# Worst-case point and worst-case distance of a bandgap reference

A bandgap reference passes its output test when the output voltage stays below an upper limit $U$. Its statistical parameters form a column vector $p$ with $n$ components, which is Gaussian with mean $m$ and covariance matrix $C$. The output is taken as linear in them,

$$f(p)=f_0+g^{T}(p-m),$$

where $f_0$ is the output at the mean and $g$ is the vector of sensitivities. The matrix $C$ is positive definite and $g\neq 0$, so that

$$s^2=g^{T}Cg>0 .$$

## The result and its conventions

The boundary between pass and fail is the plane $f(p)=U$. The **worst-case point** $p^*$ is the point of this plane at which the probability density of $p$ is largest. Distances from the mean are measured in units of the statistical spread:

$$d(p)=\sqrt{(p-m)^{T}C^{-1}(p-m)} .$$

The function $\Phi$ is the cumulative distribution function of a standard normal variable. The result has three parts:

$$p^*=m+\frac{U-f_0}{g^{T}Cg}\,Cg,\qquad \beta=\frac{U-f_0}{\sqrt{g^{T}Cg}},\qquad Y=P(f<U)=\Phi(\beta).$$

The worst-case distance $\beta$ carries a sign. It is positive when the mean passes ($f_0<U$) and negative when the mean fails. The geometric distance is $d(p^*)=|\beta|$.

## Derivation 1: geometry in whitened coordinates

**Step 1: remove the covariance.** A positive definite matrix has a factorization $C=AA^{T}$ with an invertible $A$, for instance the Cholesky factor. Define $z$ by

$$p=m+Az .$$

Then $z=A^{-1}(p-m)$ is Gaussian with mean zero and covariance

$$A^{-1}C\,(A^{-1})^{T}=A^{-1}AA^{T}(A^{T})^{-1}=\mathbf 1 .$$

Its components are independent standard normal variables, with the density

$$\varphi(z)=(2\pi)^{-n/2}\exp\left(-\tfrac12|z|^2\right).$$

The density of $p$ equals $\varphi(z)/|\det A|$. The divisor is a constant, so both densities have their maximum on the boundary at corresponding points. The distance also becomes simple:

$$d(p)^2=z^{T}A^{T}(AA^{T})^{-1}Az=|z|^2 .$$

The most probable boundary point is therefore the boundary point closest to the origin of $z$ space.

**Step 2: write the boundary in the new coordinates.** Inserting $p-m=Az$ gives

$$f=f_0+g^{T}Az=f_0+b^{T}z,\qquad b=A^{T}g .$$

The length of $b$ follows from $|b|^2=g^{T}AA^{T}g=g^{T}Cg=s^2$. The boundary is the plane $b^{T}z=U-f_0$.

**Step 3: find the closest point.** Split $z$ into a part along $b$ and a part perpendicular to it:

$$z=t\,\frac{b}{s}+w,\qquad b^{T}w=0 .$$

Then $b^{T}z=ts$, so the boundary fixes $t=(U-f_0)/s=\beta$ and leaves $w$ free. By Pythagoras,

$$|z|^2=\beta^2+|w|^2 .$$

The minimum lies at $w=0$ and is unique. Hence

$$z^*=\beta\,\frac{b}{s}=\frac{U-f_0}{s^2}\,A^{T}g,\qquad |z^*|=|\beta| .$$

Going back to the parameters gives

$$p^*=m+Az^*=m+\frac{U-f_0}{s^2}\,AA^{T}g=m+\frac{U-f_0}{g^{T}Cg}\,Cg .$$

**Step 4: integrate over the passing region.** Choose orthonormal axes in $z$ space with the first axis along $b$. The density $\varphi$ depends on $|z|$ alone, so it keeps its form under this rotation, and the coordinate $t$ along the first axis is standard normal. The condition $f<U$ reads $ts<U-f_0$, that is $t<\beta$. The other $n-1$ coordinates are unrestricted, and each of their integrals equals 1. What remains is

$$Y=\int_{-\infty}^{\beta}\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt=\Phi(\beta).$$

This completes the first derivation.

## Derivation 2: conditioning on the output

This route starts from the output and asks which parameter values accompany an output that sits at the limit. It needs neither a change of coordinates nor a minimization.

**Step 1: the distribution of the output.** A Gaussian vector has the characteristic function

$$E\left[e^{\mathrm i k^{T}(p-m)}\right]=\exp\left(-\tfrac12k^{T}Ck\right)$$

for every real vector $k$. Setting $k=\tau g$ gives

$$E\left[e^{\mathrm i\tau(f-f_0)}\right]=\exp\left(-\tfrac12\tau^2s^2\right).$$

This is the characteristic function of a normal variable with mean zero and variance $s^2$. A characteristic function determines its distribution, so $(f-f_0)/s$ is standard normal and

$$Y=P\left(\frac{f-f_0}{s}<\frac{U-f_0}{s}\right)=\Phi(\beta).$$

**Step 2: split the parameters into a part tied to the output and a remainder.** Write

$$p-m=a\,(f-f_0)+q .$$

The vector $a$ is chosen so that $q$ is uncorrelated with $f$. The covariance of $p$ with $f$ is $E[(p-m)(p-m)^{T}g]=Cg$, and the variance of $f$ is $s^2$. The condition $Cg-a\,s^2=0$ gives

$$a=\frac{Cg}{s^2},\qquad g^{T}a=1 .$$

It follows that $g^{T}q=(f-f_0)-g^{T}a\,(f-f_0)=0$. The remainder $q$ moves the parameters parallel to the boundary plane.

**Step 3: show that the remainder is independent of the output.** For any vector $k$ and number $\tau$,

$$k^{T}q+\tau(f-f_0)=(h+\tau g)^{T}(p-m),\qquad h=k-(a^{T}k)\,g .$$

The cross term in the quadratic form vanishes, because

$$h^{T}Cg=k^{T}Cg-(a^{T}k)\,s^2=0 .$$

The joint characteristic function of $q$ and $f-f_0$ is therefore

$$\exp\left(-\tfrac12h^{T}Ch\right)\exp\left(-\tfrac12\tau^2s^2\right).$$

It is a product of a function of $k$ and a function of $\tau$, which proves independence. The first factor shows that $q$ is Gaussian with mean zero.

**Step 4: put the output at the limit.** Given $f=U$, the parameters are

$$p=m+a\,(U-f_0)+q ,$$

and by independence $q$ keeps its distribution. The conditional distribution on the boundary is thus Gaussian, centred at

$$m+a\,(U-f_0)=m+\frac{U-f_0}{g^{T}Cg}\,Cg .$$

**Step 5: identify the centre with the most probable point.** The gradient of $f$ is the same vector $g$ everywhere, so the conditional density on the plane is the density of $p$ restricted to the plane and divided by a constant. Both have the same maximum.

For $n\geq2$ the conditional distribution has a nonzero spread in every direction within the plane. Its variance along $k$ is $h^{T}Ch$, which vanishes only for $h=0$, that is for $k$ parallel to $g$. A Gaussian density of this kind has its single maximum at its mean, so the centre found in step 4 is $p^*$. For $n=1$ the boundary is one point, and $q=0$ puts $p^*$ there.

**Step 6: compute the distance.** With $p^*-m=(U-f_0)\,Cg/s^2$,

$$d(p^*)^2=\frac{(U-f_0)^2}{s^4}\,g^{T}C\,C^{-1}Cg=\frac{(U-f_0)^2}{s^2}=\beta^2 .$$

This completes the second derivation.

## Both routes on a small case

Take two dimensionless parameters with

$$C=\begin{pmatrix}2&\tfrac12\\ \tfrac12&1\end{pmatrix},\qquad g=\begin{pmatrix}1\\2\end{pmatrix},\qquad U-f_0=2 .$$

Then $Cg=(3,\tfrac52)^{T}$ and $s^2=3+5=8$. The formulas give $p^*-m=(\tfrac34,\tfrac58)^{T}$ and $\beta=1/\sqrt2$, with a yield of 0.7602.

In the first route, the Cholesky factor leads to $b=(3/\sqrt2,\sqrt{7/2})^{T}$. Its squared length is $\tfrac92+\tfrac72=8$, as required.

In the second route, the remainder has the covariance

$$C-\frac{Cg\,g^{T}C}{s^2}=\begin{pmatrix}\tfrac78&-\tfrac7{16}\\-\tfrac7{16}&\tfrac7{32}\end{pmatrix}.$$

Multiplying this matrix by $g$ gives zero, so the remainder runs along the boundary line. On that line the first parameter has mean $m_1+\tfrac34$ and variance $\tfrac78$.

The boundary $f=U$ touches the ellipse of constant distance $d(p)=|\beta|$ at $p^*$ alone, while all its other points lie outside the ellipse and are less probable. Both are plotted as displacements from the mean, with $C$, $g$ and the margin $U-f_0=2$ of this small case held fixed.

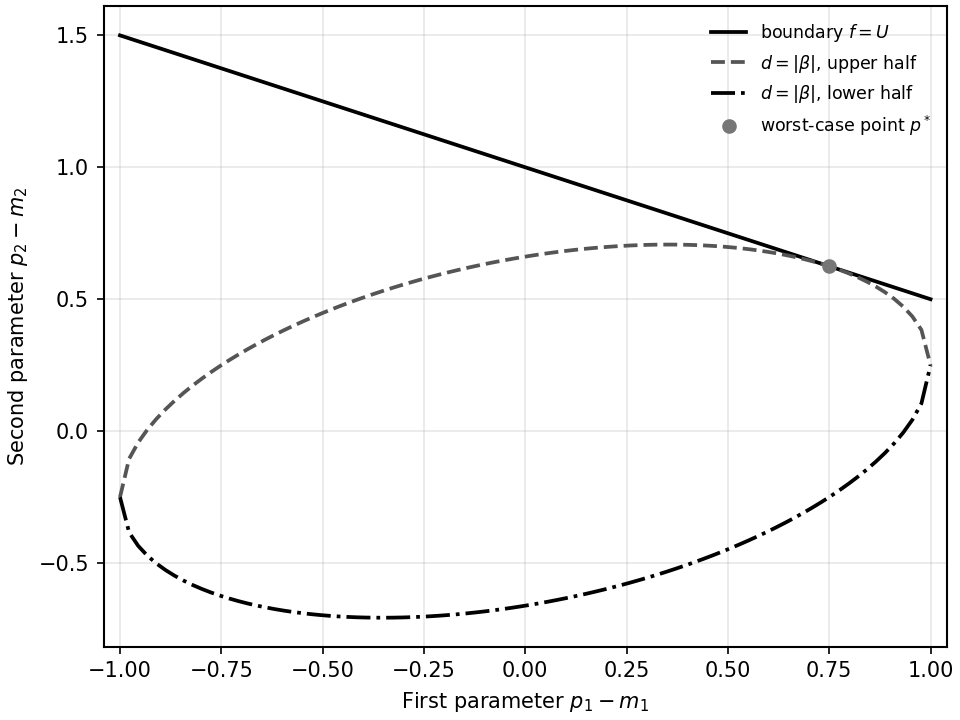

## The bandgap reference in numbers

**The model.** Two ideal exponential transistors carry equal currents and have the emitter area ratio $N$. Their base-emitter voltages differ by $V_T\ln N$, with $V_T=k_BT/q_e$. This difference, plus the amplifier offset $V_{os}$, lies across one resistor. A second resistor, larger by the ratio $r_0(1+\delta)$, carries the same current. The output adds one base-emitter voltage:

$$V_{ref}=V_{BE}+r_0(1+\delta)\,(V_T\ln N+V_{os}).$$

The offset counts as positive when it raises the voltage across the first resistor. The statistical parameters are $p=(V_{BE},\delta,V_{os})^{T}$, and $\delta$ and $V_{os}$ have mean zero. Differentiation at the mean gives

$$g=\begin{pmatrix}1\\ r_0V_T\ln N\\ r_0\end{pmatrix}.$$

The linear function $f$ with this $g$ is the performance used below.

**The inputs.** The temperature is 300 K and the area ratio is 8. The model assumes a mean $V_{BE}$ of 0.65 V and a nominal resistor ratio $r_0$ of 10.2. The assumed standard deviations are 3 mV for $V_{BE}$, 0.2 % for $\delta$ and 0.5 mV for $V_{os}$. An assumed correlation coefficient $\rho$ of 0.3 links $V_{BE}$ and $V_{os}$, and $\delta$ is uncorrelated with both. The upper limit is 1.225 V.

**The spread of the output.** The mean output is 1.1983 V, which leaves a margin $U-f_0$ of 26.7 mV. Writing out $g^{T}Cg$ gives

$$s^2=\sigma_{BE}^2+(r_0V_T\ln N)^2\sigma_\delta^2+r_0^2\sigma_{os}^2+2\rho\,r_0\,\sigma_{BE}\,\sigma_{os},$$

and hence $s$ is 6.74 mV. The worst-case distance $\beta$ is 3.96. The probability of exceeding the upper limit is $1-\Phi(\beta)$, or 37.7 per million.

**The worst-case point.** The components of $Cg$ are the covariances of the parameters with the output. Let $\sigma_j$ be the standard deviation of $p_j$ and $\rho_j$ its correlation coefficient with $f$. Then $(Cg)_j=\rho_j\sigma_js$, and the result takes the form

$$p_j^*-m_j=\beta\,\rho_j\,\sigma_j .$$

Since $|\rho_j|\leq1$, no parameter is displaced by more than $|\beta|$ of its own standard deviations.

| Parameter | Displacement at $p^*$ | Displacement in units of $\sigma_j$ | Contribution to the output |
|---|---|---|---|
| $V_{BE}$ | 7.99 mV | 2.66 | 7.99 mV |
| $\delta$ | 0.129 % | 0.644 | 0.707 mV |
| $V_{os}$ | 1.76 mV | 3.53 | 18.0 mV |

The last column adds up to the margin $U-f_0$, because $p^*$ lies on the boundary. The offset has the largest displacement in units of its own spread, so in this model it has the strongest correlation with the output.

**The role of the correlation.** With the same standard deviations and $\rho=0$, the last term of $s^2$ disappears. The distance rises to 4.43 and the failure probability falls to 4.67 per million. The off-diagonal elements of $C$ thus enter the yield as well as the position of $p^*$.

**The linear function against the circuit formula.** Expanding the product in $V_{ref}$ leaves one term beyond the linear function, $r_0\,\delta\,V_{os}$. At the worst-case point it amounts to 0.0232 mV, by which the circuit formula exceeds $U$ there.

**The lower limit.** An output tolerance also has a lower limit $L$, here 1.175 V. The condition $f>L$ is the same as $-f<-L$. Replacing $f_0$, $g$ and $U$ by $-f_0$, $-g$ and $-L$ in the result gives

$$\beta_L=\frac{f_0-L}{s},\qquad p_L^*=m-\frac{f_0-L}{s^2}\,Cg .$$

The distance $\beta_L$ is 3.46. It is smaller than the upper distance, so failures at the lower limit are the more frequent ones. An output cannot violate both limits at once, so the two failure probabilities add:

$$Y_{LU}=1-[1-\Phi(\beta)]-[1-\Phi(\beta_L)]=\Phi(\beta)+\Phi(\beta_L)-1 .$$

For the model reference, the total failure probability is 305 per million.

## What each route assumes

Both derivations of the full result use a Gaussian $p$ with known $m$ and positive definite $C$, and a linear $f$ with $g\neq0$. The individual parts need less, and the two routes show different parts of this.

**Derivation 1** uses the density of $p$ and the invertible factor $A$.

- Steps 1 to 3 need a density that decreases as $d(p)$ grows. The closest boundary point is then the most probable one, whether or not the decrease is Gaussian. The formulas for $p^*$ and $|\beta|$ hold for every such density, with $C$ as the matrix that defines $d$.
- Step 4 needs the Gaussian form, because it uses a standard normal distribution for the coordinate along $b$.

**Derivation 2** uses characteristic functions and the independence of $q$ and $f$.

- Step 1 needs a normal distribution of the single variable $f$ with $s^2>0$. The yield formula therefore also holds for a Gaussian $p$ with a singular $C$, such as one with two perfectly correlated parameters, provided that $g^{T}Cg>0$.
- Step 2 needs means and covariances alone.
- Steps 3 and 4 need the joint Gaussian distribution of all parameters, which turns zero correlation into independence.
- Steps 5 and 6 need a positive definite $C$, so that $p$ has a density and $C^{-1}$ exists.